## Worked problem: crowding bias in a contact chain

### Problem

A model chain joins 1000 identical tungsten plugs in series through n⁺ Si links and metal straps. Each link connects two plugs, so there are 500 links and 499 straps. The voltage taps sit on the tops of the two outermost plugs.

**Data**

- Contact length along the current: $L$ = 0.25 µm
- Contact width, equal to the link width: $w$ = 0.25 µm
- Link length between facing contact edges: $d$ = 0.25 µm
- Assumed sheet resistance of the n⁺ Si, the same in the link and under the contact: $R_s$ = 100 Ω per square
- Assumed resistance of one plug: $R_p$ = 2 Ω
- Assumed resistance of one strap: $R_m$ = 0.5 Ω
- Chain resistance read between the taps: $R_\text{tot}$ = 92800 Ω

**Tasks**

1. Find the resistance $R_c$ per contact and the contact resistivity that follows if the current is taken as uniform over the contact.
2. Derive the relation between $R_c$ and the contact resistivity $\rho_c$ with current crowding, and find $\rho_c$.
3. Find the bias of the uniform-current estimate for short and long contacts. Evaluate it for $L$ = 0.02 µm and 0.5 µm, with $\rho_c$ and $R_s$ unchanged.

**Premises.** The silicon is a thin sheet whose potential varies only along the current. The bottom face of each plug is an equipotential, the interface is ohmic, and no current passes beyond the far edge of a contact.

### Solution

**1. Subtraction and uniform-current estimate.** With $N$ contacts, the series sum is

$$R_\text{tot}=N R_c+\frac N2\,\frac{R_s d}{w}+N R_p+\left(\frac N2-1\right)R_m .$$

The links contribute 50000.0 Ω, the plugs 2000.0 Ω and the straps 249.5 Ω. Subtracting them from 92800 Ω leaves 40550.5 Ω for all contacts, hence

$R_c$ = 40.55 Ω.

The contact area is $A=wL$ = 0.06250 µm². A uniform current density would give

$\rho_\text{uni}=R_cA$ = 2.53 × 10⁻⁸ Ω cm².

**2. Crowding.** Take a contact where current $I$ passes from silicon to metal. Let $x=0$ be the edge facing the link and $x=L$ the far edge. Let $V(x)$ be the silicon potential relative to the plug face, and $i(x)$ the current still in the sheet. Ohm's law in the sheet and at the interface gives

$$\frac{dV}{dx}=-\frac{R_s}{w}\,i,\qquad \frac{di}{dx}=-\frac{w}{\rho_c}\,V .$$

Eliminating $i$ yields

$$\frac{d^2V}{dx^2}=\frac{V}{L_T^2},\qquad L_T=\sqrt{\frac{\rho_c}{R_s}} .$$

The boundary conditions $i(0)=I$ and $i(L)=0$ select

$$V(x)=\frac{I R_s L_T}{w}\,\frac{\cosh[(L-x)/L_T]}{\sinh(L/L_T)} .$$

The link resistance ends at the facing edge, so $R_c=V(0)/I$. At the other plug of the link all currents and voltages change sign, which leaves this ratio unchanged. With $u=L/L_T$ and $\rho_c=R_sL_T^2$,

$$R_c=\frac{R_sL_T}{w}\coth u,\qquad R_cA=\rho_c\,u\coth u .$$

Here $\rho_c$ and $u$ are both unknown, but $\rho_c=R_sL^2/u^2$ removes one of them:

$$\frac{\coth u}{u}=\frac{R_c w}{R_s L} .$$

The right side is dimensionless and equals 0.4055. On the left, $\coth u$ and $1/u$ are positive and decreasing for $u>0$, so their product falls from infinity to zero and there is one root. Numerical solution gives $u$ = 2.500, and therefore

- $L_T=L/u$ = 0.100 µm
- $\rho_c=R_sL_T^2$ = 1.00 × 10⁻⁸ Ω cm²

The uniform-current estimate is too high by the factor $\rho_\text{uni}/\rho_c$ = 2.53.

This factor has a direct meaning. The interface current density is $J(x)=V(x)/\rho_c$, and its mean is $\bar J=I/A$. Thus

$$\frac{\rho_\text{uni}}{\rho_c}=\frac{V(0)}{\rho_c\bar J}=\frac{J(0)}{\bar J}.$$

The bias is the ratio of the current density at the facing edge to the mean density.

**3. Limits.** Define $B(u)=\rho_\text{uni}/\rho_c=u\coth u$. Since $u-\tanh u$ vanishes at $u=0$ and has derivative $\tanh^2u$, it is positive for $u>0$. Hence $B>1$, and the estimate is too high at every nonzero contact length.

For short contacts, expansion about $u=0$ gives

$$B=1+\frac{u^2}{3}+O(u^4),$$

so the leading relative excess is $u^2/3$. For long contacts,

$$\frac{B}{u}=\frac{1+e^{-2u}}{1-e^{-2u}}\longrightarrow 1\qquad(u\to\infty),$$

so the estimate is too high by a factor that approaches $L/L_T$.

The full bias $B=u\coth u$ is compared with the short-contact form $1+u^2/3$ and the long-contact form $u=L/L_T$ as the contact length $L$ varies, with $\rho_c$ = 1.00 × 10⁻⁸ Ω cm² and $R_s$ = 100 Ω per square held fixed. The full curve starts along the short-contact form and then approaches the long-contact line from above. At the chain's own contact length of 0.25 µm, the short-contact form is already clearly too high, while the long-contact line lies slightly below the full curve.

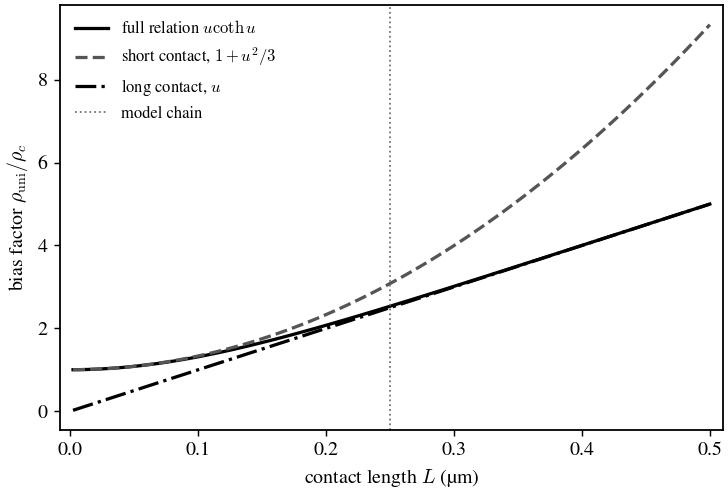

With the values of $\rho_c$ and $R_s$ from this model chain:

| $L$ (µm) | $u$ | $B=u\coth u$ | $1+u^2/3$ |
|---|---|---|---|
| 0.02 | 0.2000 | 1.013 | 1.013 |
| 0.25 | 2.500 | 2.533 | 3.083 |
| 0.5 | 4.999 | 5.000 | 9.330 |

The first row agrees with the short-contact form to better than one part in a thousand. In the last row $B$ agrees with $u$ to the same accuracy. The chain's own contact lies between these limits, so its resistivity is taken from the full relation: $\rho_c$ = 1.00 × 10⁻⁸ Ω cm².